Quasispin and the n dependence of one-body matrix elements

Conventions. A shell of orbital angular momentum l holds n electrons, classified in LS coupling. The one-electron matrix of each operator is the same for every n. Put ħ = 1 and Ω = 2l + 1. A spin-orbital is μ = (σ, m), with σ = ±½ (↑, ↓), and −μ means (−σ, −m). The operators a†(μ) and a(μ) obey the fermion anticommutation rules, and N counts electrons. Clebsch–Gordan coefficients ⟨j₁ m₁ j₂ m₂|j m⟩ and 3j symbols (j₁ j₂ j₃; m₁ m₂ m₃) have Condon–Shortley phases. The sign η(μ) = (−1)^(½+l−σ−m) obeys η(−μ) = −η(μ), because 2σ is odd and 2m is even.

Problem 1. Why do pairs make an angular momentum?

Show that the quasispin operators

Q₊ = ½ Σ η(μ) a†(μ) a†(−μ),  Q₋ = (Q₊)†,  Q_z = (N − Ω)/2  (1)

obey the commutation rules of an angular momentum and commute with S and L.

Solution. The terms μ and −μ are equal, since both η and the operator product change sign. Hence Q₊ is the sum of the Ω pair operators P(m) = (−1)^(l−m) a†(m↑) a†(−m↓). Different pairs involve different spin-orbitals, so their operators commute. If n₁ and n₂ are the two occupation numbers of one pair,

[P, P†] = n₁n₂ − (1 − n₁)(1 − n₂) = n₁ + n₂ − 1.

Summing over pairs gives [Q₊, Q₋] = N − Ω = 2Q_z. Since Q₊ adds two electrons and Q₋ removes two, [Q_z, Q±] = ±Q±. Finally, η(μ) is proportional to ⟨½ σ ½ −σ|0 0⟩⟨l m l −m|0 0⟩. Thus Q₊ creates a ¹S pair, and all three operators commute with S and L.

Problem 2. Where does seniority enter, and what fixes the phases?

Express the quasispin Q and its projection M_Q through electron numbers, and construct the states of a multiplet.

Solution. The lowest member of a multiplet is annihilated by Q₋. Its electron number is, by definition, the seniority v. This member has M_Q = −Q, so (1) gives

Q = (2l + 1 − v)/2,  M_Q = (n − 2l − 1)/2.  (2)

As M_Q runs from −Q to Q, n takes the values v, v + 2, …, 4l + 2 − v. Write the states as |n v γ⟩, where γ collects S, L, M_S, M_L and any further label. Choose orthonormal lowest members |v v γ⟩ and define the others with the positive ladder coefficient [(Q − M_Q)(Q + M_Q + 1)]^½:

Q₊|n v γ⟩ = ½[(4l + 2 − n − v)(n − v + 2)]^½ |n+2 v γ⟩.  (3)

In the margin: (3) ties together the phases of different configurations. Once the lowest member is chosen, no sign remains free in its multiplet.

Problem 3. Why does the parity of κ + k matter?

A one-body double tensor of spin rank κ and orbital rank k has components T = Σ t(μ,ν) a†(μ) a(ν). For μ = (σ, m), ν = (σ′, m′) and component indexes p, q, take

t(μ,ν) = η(μ) (½ κ ½; −σ p σ′) (l k l; −m q m′).  (4)

Find [T, Q₊] and show that T is a quasispin scalar when κ + k is odd.

Solution. Start from [T, a†(ν)] = Σ t(μ,ν) a†(μ), summed over μ. The commutator acts on each of the two factors in Q₊. The two contributions are equal after anticommuting and relabelling, which cancels the ½:

[T, Q₊] = Σ t(μ,ν) η(ν) a†(μ) a†(−ν) = Σ G(μ,ρ) a†(μ) a†(ρ).  (5)

Here ρ = −ν = (σ″, m″), and

G(μ,ρ) = −η(ρ) t(μ,−ρ) = −η(μ) η(ρ) (½ κ ½; −σ p −σ″) (l k l; −m q −m″).

Exchanging μ and ρ swaps the outer columns of both 3j symbols. The first supplies (−1)^(1+κ) and the second (−1)^(2l+k), so

G(ρ,μ) = −(−1)^(κ+k) G(μ,ρ).

For κ + k odd, G is symmetric. The product a†(μ) a†(ρ) is antisymmetric, so the sum (5) vanishes. The adjoint T† is, up to a sign, the component (−p, −q) of the same tensor and also commutes with Q₊. Taking the adjoint of that statement gives [T, Q₋] = 0. Since T conserves N, it commutes with Q_z as well and is a quasispin scalar.

Problem 4. Why is an even tensor of rank 1, with no scalar admixture?

For κ + k even, evaluate [Q₋, [Q₊, T]] and identify the quasispin rank.

Solution. Put T₊₁ = [Q₊, T]/√2. By (5) it consists of products of two creation operators. Therefore [Q_z, T₊₁] = T₊₁ and [Q₊, T₊₁] = 0, which makes it the top component of a tensor of rank 1. The middle component of that tensor is T₀ = [Q₋, T₊₁]/√2, and it remains to compare T₀ with T.

From (1), [Q₋, a†(μ)] = η(μ) a(−μ). Hence

[Q₋, [Q₊, T]] = −Σ G(μ,ρ) [η(μ) a(−μ) a†(ρ) + η(ρ) a†(μ) a(−ρ)].

The second term is T, by the definition of G. In the first term use the antisymmetry of G, which turns it into −Σ t(ρ,−μ) a(−μ) a†(ρ). Anticommuting the two operators gives T − tr t, where tr t is the trace of the one-electron matrix. Altogether

[Q₋, [Q₊, T]] = 2T − tr t,  so  T₀ = T − ½ tr t.  (6)

The trace is unchanged by spin and orbital rotations, so it vanishes unless κ = k = 0. Every other even tensor is therefore the middle component of a quasispin vector.

In the margin: for κ = k = 0, T is proportional to N = 2Q_z + Ω, a vector component plus a scalar. This case is excluded from the words "even tensor" below.

Problem 5. How does n drop out of the dynamics?

Derive the n dependence of the matrix elements of odd and even tensors.

Solution. With the phases (3), the Wigner–Eckart theorem holds in quasispin space. A matrix element is a Clebsch–Gordan coefficient times a factor independent of M_Q, and hence independent of n.

An odd tensor has rank 0. Its elements vanish between different seniorities, and

⟨n v γ′|T|n v γ⟩ = ⟨v v γ′|T|v v γ⟩.  (7)

An even tensor has rank 1. The triangle rule allows Q to change by 0 or ±1, so v changes by 0 or ∓2. For equal seniorities the coefficient is

⟨Q M_Q 1 0|Q M_Q⟩ = M_Q/[Q(Q + 1)]^½.

Dividing by its value at n = v, where M_Q = −Q, leaves −M_Q/Q. By (2),

⟨n v γ′|T|n v γ⟩ = [(2l + 1 − n)/(2l + 1 − v)] ⟨v v γ′|T|v v γ⟩.  (8)

This requires v < 2l + 1. For v = 2l + 1 one has Q = 0, and the element vanishes by the triangle rule.

If the bra has seniority v and quasispin Q, a ket of seniority v − 2 has quasispin Q + 1. The coefficient is

⟨Q+1 M_Q 1 0|Q M_Q⟩ = −[((Q + 1)² − M_Q²)/((Q + 1)(2Q + 3))]^½.

Its n dependence lies in

(Q + 1 + M_Q)(Q + 1 − M_Q) = (n − v + 2)(4l + 4 − n − v)/4,

which equals 2Q + 1 = 2l + 2 − v at n = v. Therefore

⟨n v γ′|T|n v−2 γ⟩ = [(n − v + 2)(4l + 4 − n − v)/(4(2l + 2 − v))]^½ ⟨v v γ′|T|v v−2 γ⟩.  (9)

This holds for 2 ≤ v ≤ 2l + 1 and n = v, v + 2, …, 4l + 2 − v. Taking adjoints gives the same factor with bra and ket exchanged.

In the margin: v in (9) is the larger seniority, so n = v is the first configuration in which both states exist. Equations (7) to (9) also hold for elements reduced with respect to S and L, because the 3j symbols removed in that reduction do not contain n.

Problem 6. Which signs change between electrons and holes?

Compare n with 4l + 2 − n, and treat the half-filled shell.

Solution. The replacement reverses M_Q. The elements (7) are unchanged, and the elements (8) change sign. In (9) the two factors of the numerator trade places, so these elements are unchanged. At half filling M_Q = 0 and (8) vanishes: there an even tensor has no elements between states of equal seniority.

In the margin: the sign in (9) belongs to the convention (3). Multiply every state with n > 2l + 1 by (−1)^j, where j is the integer part of v/2. Elements of equal seniority keep their values, while those between v and v − 2 reverse. With these other phases, every element of an even tensor changes sign from a configuration below half filling to its hole partner. The remaining problems keep (3).

Problem 7. Which d terms have v = 3?

Find the terms of d³ and assign their seniorities.

Solution. For M_S = 3/2, the numbers of determinants with M_L = 3, 2, 1, 0 are 1, 1, 2, 2. They yield ⁴F and ⁴P. For M_S = ½, the numbers with M_L = 5, 4, 3, 2, 1, 0 are 1, 2, 4, 6, 8, 8. After the quartets are removed, they yield ²H, ²G, ²F, two ²D terms and ²P.

Applying Q₊ to d¹ produces one ²D term, of seniority 1, written ²D₁. Any d³ state orthogonal to it is orthogonal to the whole image of Q₊ and is therefore annihilated by Q₋. The terms with v = 3 are thus

⁴P, ⁴F, ²P, ²D₃, ²F, ²G, ²H.

Each has Q = 1 and occurs in d³, d⁵ and d⁷, with M_Q = −1, 0, 1.

Problem 8. What are the starting values in d³?

Let U⁴ be the sum over electrons of the orbital unit tensor u⁴, with (l‖u⁴‖l) = 1. It equals √2 times the tensor (4) with κ = 0 and k = 4, so it is even. It is diagonal in S and M_S and independent of M_S. Define its reduced elements by

⟨L M_L|U⁴_q|L′ M_L′⟩ = (−1)^(L−M_L) (L 4 L′; −M_L q M_L′) (L‖U⁴‖L′).  (10)

Find the diagonal reduced element R of every v = 3 term of d³.

Solution. For ⁴P and ²P, R = 0 by the triangle rule. For L ≥ 2, a diagonal element of U⁴₀ at M_L = M is f(L,M) R. With X = L(L + 1), the 3j factor in (10) is

f(L,M) = 2[35M⁴ − (30X − 25)M² + 3X² − 6X] [(2L − 4)!/(2L + 5)!]^½.

A single d electron with m = ±2, ±1, 0 contributes b, −4b, 6b, where b = f(2,2) = 0.03984. The ⁴F state with M_S = 3/2 and M_L = 3 has ↑ electrons in m = 2, 1, 0, so

f(3,3) R(⁴F) = 3b.

For M_S = ½, write |m₁ m₂; m₃⟩ = a†(m₁↑) a†(m₂↑) a†(m₃↓)|0⟩, where |0⟩ is the empty shell. The diagonal elements, in units of b, are:

M_L = 5: |2 1; 2⟩ gives −2.
M_L = 4: |2 0; 2⟩ and |2 1; 1⟩ give 8 and −7.
M_L = 3: |2 −1; 2⟩, |1 0; 2⟩, |2 0; 1⟩ and |2 1; 0⟩ give −2, 3, 3, 3.
M_L = 2: |2 −2; 2⟩, |1 −1; 2⟩, |2 −1; 1⟩, |1 0; 1⟩, |2 0; 0⟩ and |2 1; −1⟩ give 3, −7, −7, −2, 13, −7.

The trace of each block is the same in the basis of determinants and in the basis of terms. With R_F = R(⁴F) + R(²F) and R_D = R(²D₁) + R(²D₃),

f(5,5) R(²H) = −2b,
f(5,4) R(²H) + f(4,4) R(²G) = b,
f(5,3) R(²H) + f(4,3) R(²G) + f(3,3) R_F = 7b,
f(5,2) R(²H) + f(4,2) R(²G) + f(3,2) R_F + f(2,2) R_D = −7b.

Solving from the top gives R(²H) = −0.6738, R(²G) = −0.3820, R_F = 1.730 and R_D = 0.04762. Since R(⁴F) = 1.483, it follows that R(²F) = 0.2472.

The traces fix the sum for the two ²D terms, and quasispin separates them. Equation (8) with v = 1 and n = 3 multiplies the one-electron value 1 by (5 − 3)/(5 − 1). Hence R(²D₁) = ½ and R(²D₃) = −0.4524.

Problem 9. What does an element that changes seniority look like?

Find (²H‖U⁴‖²D₁) in d³, taking |2 1; 2⟩ as the ²H state with M_L = 5 and M_S = ½.

Solution. By (3), the ²D₁ state with M_L = 2 and M_S = ½ is ½ Q₊ a†(2↑)|0⟩. The component U⁴₃ connects the two states. Its nonzero one-electron elements are ⟨2|u⁴₃|−1⟩ = −c and ⟨1|u⁴₃|−2⟩ = c, with c = 1/(3√2). Equation (5) gives

[U⁴₃, Q₊] = 2c [a†(2↑) a†(1↓) + a†(1↑) a†(2↓)].

Because U⁴₃ annihilates a†(2↑)|0⟩, the product U⁴₃Q₊ may be replaced by this commutator. Its first term vanishes on that state by the Pauli principle. The second gives

U⁴₃ ½ Q₊ a†(2↑)|0⟩ = c a†(1↑) a†(2↓) a†(2↑)|0⟩ = c |2 1; 2⟩.

The 3j symbol in (10) is (5 4 2; −5 3 2) = 0.1741, and its phase factor is +1. Dividing c by it gives (²H‖U⁴‖²D₁) = 1.354.

Problem 10. U⁴ for the v = 3 terms of d³, d⁵ and d⁷.

Carry the elements of d³ through the quasispin multiplets.

Solution. Set l = 2 and v = 3. Between any two v = 3 terms, (8) gives the factor (5 − n)/2, which is 1, 0, −1 for n = 3, 5, 7. Between a v = 3 term and ²D₁, (9) gives [(n − 1)(9 − n)/12]^½, which is 1, 2/√3, 1. The reduced elements of U⁴ follow:

Terms | d³ | d⁵ | d⁷
⁴P, ⁴P | 0 | 0 | 0
²P, ²P | 0 | 0 | 0
⁴F, ⁴F | 1.483 | 0 | −1.483
²D₃, ²D₃ | −0.4524 | 0 | 0.4524
²F, ²F | 0.2472 | 0 | −0.2472
²G, ²G | −0.3820 | 0 | 0.3820
²H, ²H | −0.6738 | 0 | 0.6738
²H, ²D₁ | 1.354 | 1.563 | 1.354

In the margin: the sign in d⁷ can be checked on one determinant. The ⁴F state with M_S = 3/2 and M_L = 3 has five ↑ electrons, whose contributions to U⁴₀ sum to zero. Its ↓ electrons in m = 2 and 1 contribute −3b, the negative of the value in d³.

The zeros in d⁵ concern equal seniorities. The last row shows that U⁴ still connects v = 3 with v = 1 there. The triangle rule also allows elements between v = 3 and v = 5, for which d⁵ is itself the starting configuration of (9).

Carrying an element from d³ through its multiplet multiplies it by the factor in (8) or (9), and the figure shows both against n for l = 2 and v = 3; only the marked points n = 3, 5, 7 are configurations. The factor for equal seniorities is a straight line, odd about half filling, which passes through zero at d⁵. The factor between v = 3 and v = 1 is even about half filling with the phases (3), and has its maximum there, 2/√3 = 1.155.

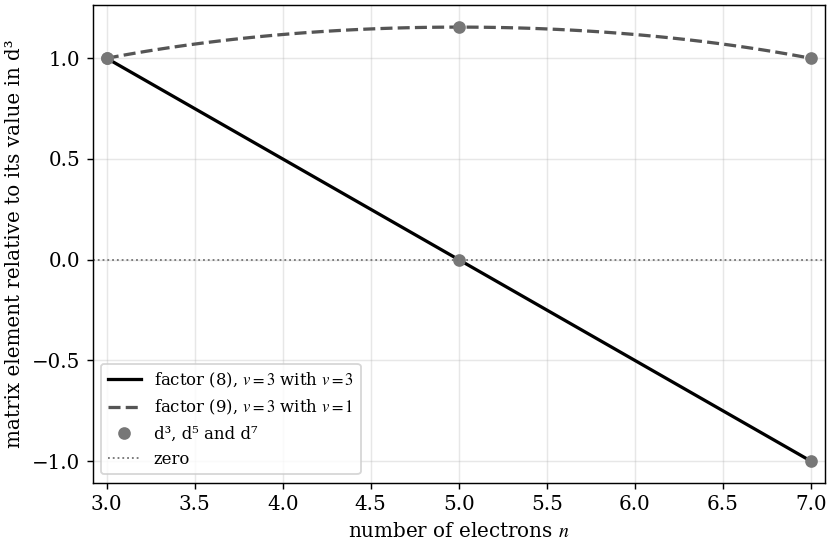

Finally, let V = Σ B_q U⁴_q be a Hermitian perturbation with the same coefficients B_q in all three configurations. If a v = 3 term is an isolated level of the unperturbed Hamiltonian in each configuration, its first-order shifts are the eigenvalues of the matrix of V in that term. By (8), these shifts in d⁷ are the negatives of those in d³, and in d⁵ they all vanish.